\section*{Shrink law for average critical area}

\textbf{Result.} Scale a whole layout linearly by $k$. Let the defect-size density fall as $x^{-p}$ over all critical sizes, before and after scaling. Then
\begin{equation}
\bar A_k=k^{3-p}\,\bar A,\qquad \lambda_k=k^{3-p}\,\lambda ,
\label{law}
\end{equation}
where $\bar A$ is the average critical area and $\lambda$ the expected number of faults per chip or macro. The defect density and the size distribution stay fixed. For $p=3$ both quantities are unchanged.

\section*{Conventions and premises}

\textbf{Layout.} One conducting layer. The counting window $\Omega$ has finite area $S$. The conductors form separate nets.

\textbf{Defect.} A disc of extra conducting material with diameter $x$ and centre $\mathbf r$. It causes a fault if it touches at least two nets. Each such defect counts as one fault. Defects are counted by their centres in $\Omega$.

\textbf{Fault indicator.} $\chi(\mathbf r,x)=1$ if the disc causes a fault, and 0 otherwise.

\textbf{Critical area at one size.}
\begin{equation}
A(x)=\int_\Omega \chi(\mathbf r,x)\,d^2r .
\label{ac}
\end{equation}
Let $x_{\min}>0$ be the smallest critical size: $A(x)=0$ for $x<x_{\min}$.

\textbf{Averages.} Let $D_0$ be the mean number of defects of all sizes per unit area, uniform over the window. Let $f(x)$ be the normalised size density, the same at every position. Then
\begin{equation}
\bar A=\int_0^\infty A(x)f(x)\,dx,\qquad \lambda=D_0\bar A .
\label{av}
\end{equation}
Since $A(x)\le S$ and $f$ integrates to 1, $\bar A\le S$. The average is finite.

\textbf{Premise 1: pure shrink.} Every point of the layout moves from $\mathbf r$ to $k\mathbf r$, with $k>0$. Widths, spacings, lengths and the window all scale. The nets stay the same. Conductors outside the window that a counted defect can reach scale too.

\textbf{Premise 2: power-law tail.} With $p>1$,
\begin{equation}
f(x)=c\,x_0^{\,p-1}x^{-p}\qquad (x\ge x_0).
\label{tail}
\end{equation}
The number $c$ is dimensionless. The values of $D_0$, $x_0$, $c$ and $p$ do not depend on $k$. Below $x_0$ the density may have any shape that preserves the normalisation.

\textbf{Premise 3: critical sizes lie in the tail.}
\begin{equation}
x_{\min}\ge x_0,\qquad k\,x_{\min}\ge x_0 .
\label{range}
\end{equation}

\section*{Route A: substitution in the size integral}

\textbf{Step 1. Scale the indicator.} The map $\mathbf r\to k\mathbf r$ sends a disc of diameter $x$ at $\mathbf r$ to a disc of diameter $kx$ at $k\mathbf r$. It sends each net to its scaled copy. Contacts between disc and nets are preserved, so
\begin{equation}
\chi_k(k\mathbf r,kx)=\chi(\mathbf r,x).
\label{chi}
\end{equation}

\textbf{Step 2. Scale the critical area.} Put $\mathbf r'=k\mathbf r$, with $d^2r'=k^2d^2r$:
\begin{equation}
A_k(x)=\int_{k\Omega}\chi_k(\mathbf r',x)\,d^2r'
=k^2\int_\Omega\chi(\mathbf r,x/k)\,d^2r
=k^2A(x/k).
\label{ak}
\end{equation}
The new smallest critical size is $kx_{\min}$.

\textbf{Step 3. Average over size.} By (\ref{range}), the tail density applies wherever $A_k$ is nonzero:
\begin{equation}
\bar A_k=c\,x_0^{\,p-1}\int_{kx_{\min}}^\infty k^2A(x/k)\,x^{-p}\,dx .
\end{equation}

\textbf{Step 4. Substitute} $x=ku$, $dx=k\,du$:
\begin{equation}
\bar A_k=k^2\,k\,k^{-p}\,c\,x_0^{\,p-1}
\int_{x_{\min}}^\infty A(u)u^{-p}\,du
=k^{3-p}\bar A .
\end{equation}
The last equality uses (\ref{range}) again, now for the original layout.

\textbf{Step 5. Count faults.} Multiply by the fixed $D_0$. This gives $\lambda_k=k^{3-p}\lambda$.

\textbf{Bookkeeping.} Area gives $k^2$. The size interval gives $k$. The density gives $k^{-p}$. At $p=3$ the three factors multiply to 1.

\section*{Route B: distance map and survival probability}

This route fixes a defect centre first and asks how large the defect must be. It needs neither $A(x)$ at each size nor a substitution in the size integral.

\textbf{Step 1. Find the threshold diameter.} Let $d_j(\mathbf r)$ be the distance from $\mathbf r$ to net $j$. A disc touches net $j$ when $x/2\ge d_j(\mathbf r)$. Sort the distances and call the second smallest $d_{(2)}(\mathbf r)$. The disc touches two nets when
\begin{equation}
x\ge t(\mathbf r),\qquad t(\mathbf r)=2d_{(2)}(\mathbf r).
\label{threshold}
\end{equation}
For a centre inside a conductor, the smallest distance is zero and the same formula holds.

\textbf{Step 2. Find the fault probability at that centre.} For a random diameter $X$ and $x\ge x_0$, integrate the tail:
\begin{equation}
G(x)=\Pr(X\ge x)=\int_x^\infty c\,x_0^{\,p-1}v^{-p}\,dv
=\frac{c}{p-1}\left(\frac{x_0}{x}\right)^{p-1}.
\label{survival}
\end{equation}
The condition $p>1$ makes the upper limit vanish.

\textbf{Step 3. Sum over centres.} An area element $d^2r$ receives $D_0\,d^2r$ defects on average. A fraction $G(t(\mathbf r))$ of them causes faults. Hence
\begin{equation}
\frac{\lambda}{D_0}=\int_\Omega G(t(\mathbf r))\,d^2r
=\frac{c\,x_0^{\,p-1}}{p-1}\int_\Omega t(\mathbf r)^{1-p}\,d^2r .
\label{moment}
\end{equation}
The tail formula may be used because $t(\mathbf r)\ge x_{\min}\ge x_0$ except on a set of zero area.

\textbf{Step 4. Shrink the map.} Every distance scales by $k$, and the order of the distances is unchanged. Thus
\begin{equation}
t_k(k\mathbf r)=k\,t(\mathbf r).
\end{equation}
By (\ref{range}), the new thresholds also lie in the tail.

\textbf{Step 5. Sum over the new window.}
\begin{equation}
\frac{\lambda_k}{D_0}
=k^2\int_\Omega G(k\,t(\mathbf r))\,d^2r
=k^2k^{1-p}\int_\Omega G(t(\mathbf r))\,d^2r
=k^{3-p}\frac{\lambda}{D_0}.
\end{equation}
Since $\lambda/D_0=\bar A$, this is (\ref{law}).

\textbf{Bookkeeping.} The number of places where a defect can land changes by $k^2$. The chance that a defect is large enough changes by $k^{1-p}$. At $p=3$ the chance changes by $k^{-2}$ and cancels the change in area.

\section*{What each route assumes}

\textbf{Shared.} Both routes use a pure shrink, uniform $D_0$, a size distribution independent of position and of $k$, and the range condition (\ref{range}). Neither needs independent defects, because an expected count is additive.

\textbf{Route A.} The essential geometric premise is (\ref{chi}). Nothing in the derivation requires a larger defect at the same centre to remain harmful. The route therefore covers any fault rule that respects (\ref{chi}) and has its critical sizes in the tail.

\textbf{Route B.} The essential geometric premise is a threshold: once a disc at $\mathbf r$ causes a fault, every larger disc at $\mathbf r$ does too. Nested discs supply this for bridges. The distance formula (\ref{threshold}) is specific to discs and bridges. The probability premise enters through the survival function $G$.

\textbf{If the tail ends at $x_M$.} Let $f=0$ above $x_M$, with $x_M$ fixed during the shrink. Repeat Route A with this upper limit:
\begin{equation}
\bar A_k=k^{3-p}c\,x_0^{\,p-1}\int_{x_{\min}}^{x_M/k}A(u)u^{-p}\,du .
\end{equation}
For $k<1$ the upper limit exceeds $x_M$. Hence $\bar A_k\ge k^{3-p}\bar A$. The power law becomes a lower bound.

\textbf{If the shrink goes below $x_0$.} Take $f(x)=cx/x_0^2$ for $x<x_0$. Its ratio to the extended tail is $(x/x_0)^{p+1}<1$. The extended tail would give $k^{3-p}\bar A$ by Route A. The true density is smaller on the added sizes, so $\bar A_k\le k^{3-p}\bar A$. The power law becomes an upper bound.

\textbf{If $x_0$ also scales.} Replace $x_0$ by $kx_0$ at fixed $D_0$, $c$ and $p$. The prefactor $x_0^{\,p-1}$ contributes $k^{p-1}$, and
\begin{equation}
\bar A_k=k^{3-p}k^{p-1}\bar A=k^2\bar A .
\end{equation}
The inverse-cube invariance thus depends on holding $x_0$ fixed.

\section*{SRAM macro: 65 nm to 45 nm}

\textbf{Scale factor.} Model the move as a pure shrink in which all layout dimensions follow the node labels:
\begin{equation}
k=45/65=0.6923,\qquad p=3.4.
\end{equation}
The law gives
\begin{equation}
\lambda_k/\lambda=k^{3-p}=1.158.
\end{equation}
Expected faults per macro rise by 15.8 \%. The macro gets smaller, but the gain in defects large enough to bridge its gaps outweighs the loss of area.

\textbf{Per unit silicon area.} Divide by the area factor $k^2$. Fault density changes by $k^{1-p}=2.42$. This is the relevant factor when the freed area is filled with more of the same memory.

\begin{center}
\begin{tabular}{ccc}
$p$ & Faults per macro, $k^{3-p}$ & Faults per unit area, $k^{1-p}$\\ \hline
2 & 0.692 & 1.44\\
3 & 1 & 2.09\\
3.4 & 1.16 & 2.42\\
4 & 1.44 & 3.01
\end{tabular}
\end{center}

\textbf{Line-array model.} Represent the bridge-sensitive layer by parallel lines of width $w$ and spacing $s$, with pitch $P=w+s$. Treat each line as a separate net. The window contains a whole number of periods, and the pattern continues past its edges.

Measure $y$ from the centre of the nearest gap. The second-nearest line is at distance $s/2+|y|$, so
\begin{equation}
t(y)=s+2|y|,\qquad |y|\le P/2 .
\end{equation}
Route B gives, for $p\ne2$,
\begin{equation}
\frac{\bar A}{S}
=\frac{c\,x_0^{\,p-1}}{(p-1)P}\int_s^{s+P}v^{1-p}\,dv
=\frac{c\,x_0^{\,p-1}\left[s^{2-p}-(s+P)^{2-p}\right]}{(p-1)(p-2)P}.
\label{array}
\end{equation}
Here $v=s+2|y|$, and the two halves of the period together supply the integral over $v$.

Route A sees the same array through bands of critical centres. Each gap has a band of width $x-s$. Neighbouring bands meet at $x=s+P$. Therefore
\begin{equation}
\frac{A(x)}{S}=\left\{
\begin{array}{ll}
0, & x<s,\\
(x-s)/P, & s\le x\le s+P,\\
1, & x>s+P.
\end{array}\right.
\end{equation}
Integrate the middle part against $x^{-p}$ by parts. Its boundary term is $-(s+P)^{1-p}/(p-1)$. The saturated part contributes the same amount with a positive sign. They cancel and leave (\ref{array}).

\textbf{Invariance in this model.} At $p=3$, equation (\ref{array}) becomes
\begin{equation}
\bar A=\frac{c\,x_0^2\,S}{2s(s+P)} .
\end{equation}
Numerator and denominator both acquire $k^2$ in a shrink. Their ratio is unchanged.

\textbf{Assumed inputs.} Before the shrink, assume $s=100$ nm, $w=100$ nm and $S=10$ mm$^2$. Assume $x_0=50$ nm and $D_0=50$ cm$^{-2}$. Below $x_0$, assume the linear density $f=cx/x_0^2$. Normalisation gives
\begin{equation}
c\left(\frac12+\frac1{p-1}\right)=1,
\qquad c=\frac{2(p-1)}{p+1}=1.09.
\end{equation}

\textbf{Range check.} The smallest critical size is the spacing. It becomes 69.2 nm after the shrink, which is above $x_0$. For this starting layout, condition (\ref{range}) requires $k\ge x_0/s=0.500$.

\textbf{Fault counts.} Evaluate (\ref{array}) separately for each layout and multiply by its area and $D_0$:
\begin{equation}
\lambda=0.1208,\qquad \lambda_k=0.1399.
\end{equation}
Their ratio is 1.158, in agreement with the shrink law. The two counts belong to the assumed array; the ratio needs $k$, $p$ and the premises of the law.

The shrink law is compared with the average over the full size density, including its linear part below $x_0$, for the line array with $p=3.4$, $x_0=50$ nm and initial $s=100$ nm and $w=100$ nm. The two curves coincide down to $k=x_0/s=0.500$, where the smallest critical size reaches $x_0$. Under stronger shrinks the law keeps rising, while the full fault ratio passes through a maximum and falls.

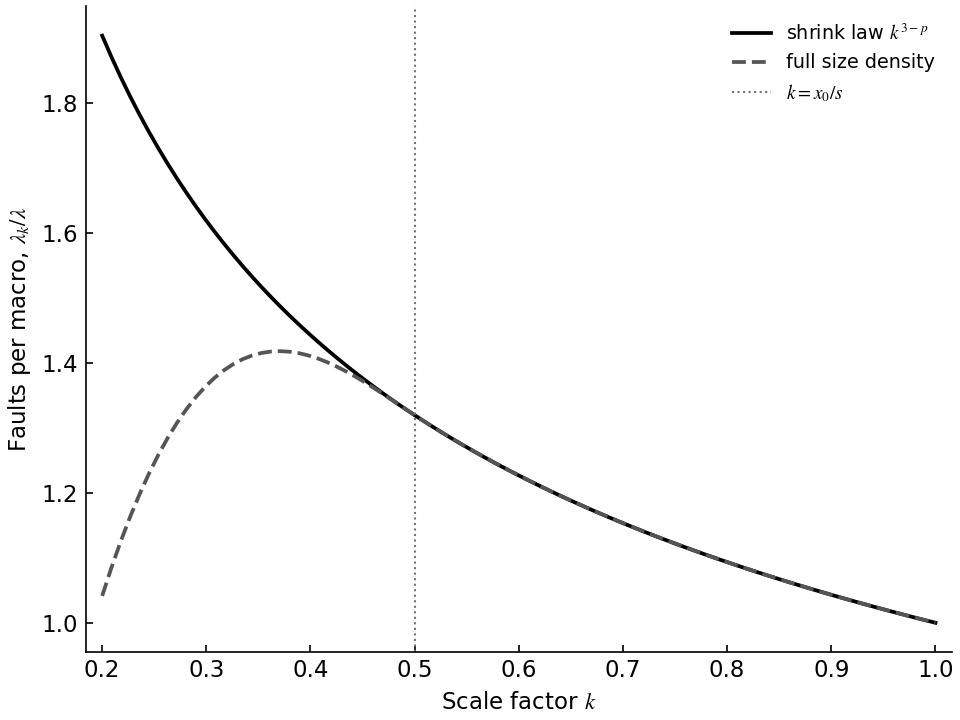

\textbf{Yield.} Add the premise that defects form a Poisson process with independent sizes. Faults then have a Poisson distribution with mean $\lambda$. For a macro without repair,
\begin{equation}
Y=e^{-\lambda},\qquad Y_k=e^{-\lambda_k}=Y^{\,k^{3-p}} .
\end{equation}
The bridge-limited yield goes from 88.6 \% to 86.9 \%.

\textbf{Defect-density target.} Let the new process have total density $D_0'$ with the same normalised size distribution. Equal expected faults require
\begin{equation}
D_0'k^{3-p}\bar A=D_0\bar A,
\qquad D_0'/D_0=k^{p-3}=0.863.
\end{equation}
The required reduction in defect density is 13.7 \%.

\textbf{Sensitivity to $p$.} From $\ln(\lambda_k/\lambda)=(3-p)\ln k$,
\begin{equation}
\frac{\partial}{\partial p}\ln\frac{\lambda_k}{\lambda}=-\ln k .
\end{equation}
For a shrink this derivative is positive. With an assumed uncertainty of 0.2 in $p$, the fault ratio ranges from 1.08 to 1.25.

\textbf{Several defect types.} Let type $i$ have exponent $p_i$ and initial fault count $\lambda_i$. If each type satisfies the premises, add the expected counts:
\begin{equation}
\lambda_k=\sum_i k^{3-p_i}\lambda_i .
\end{equation}
In a shrink, types with $p_i>3$ contribute more faults per macro, those with $p_i<3$ contribute fewer, and those with $p_i=3$ contribute the same number.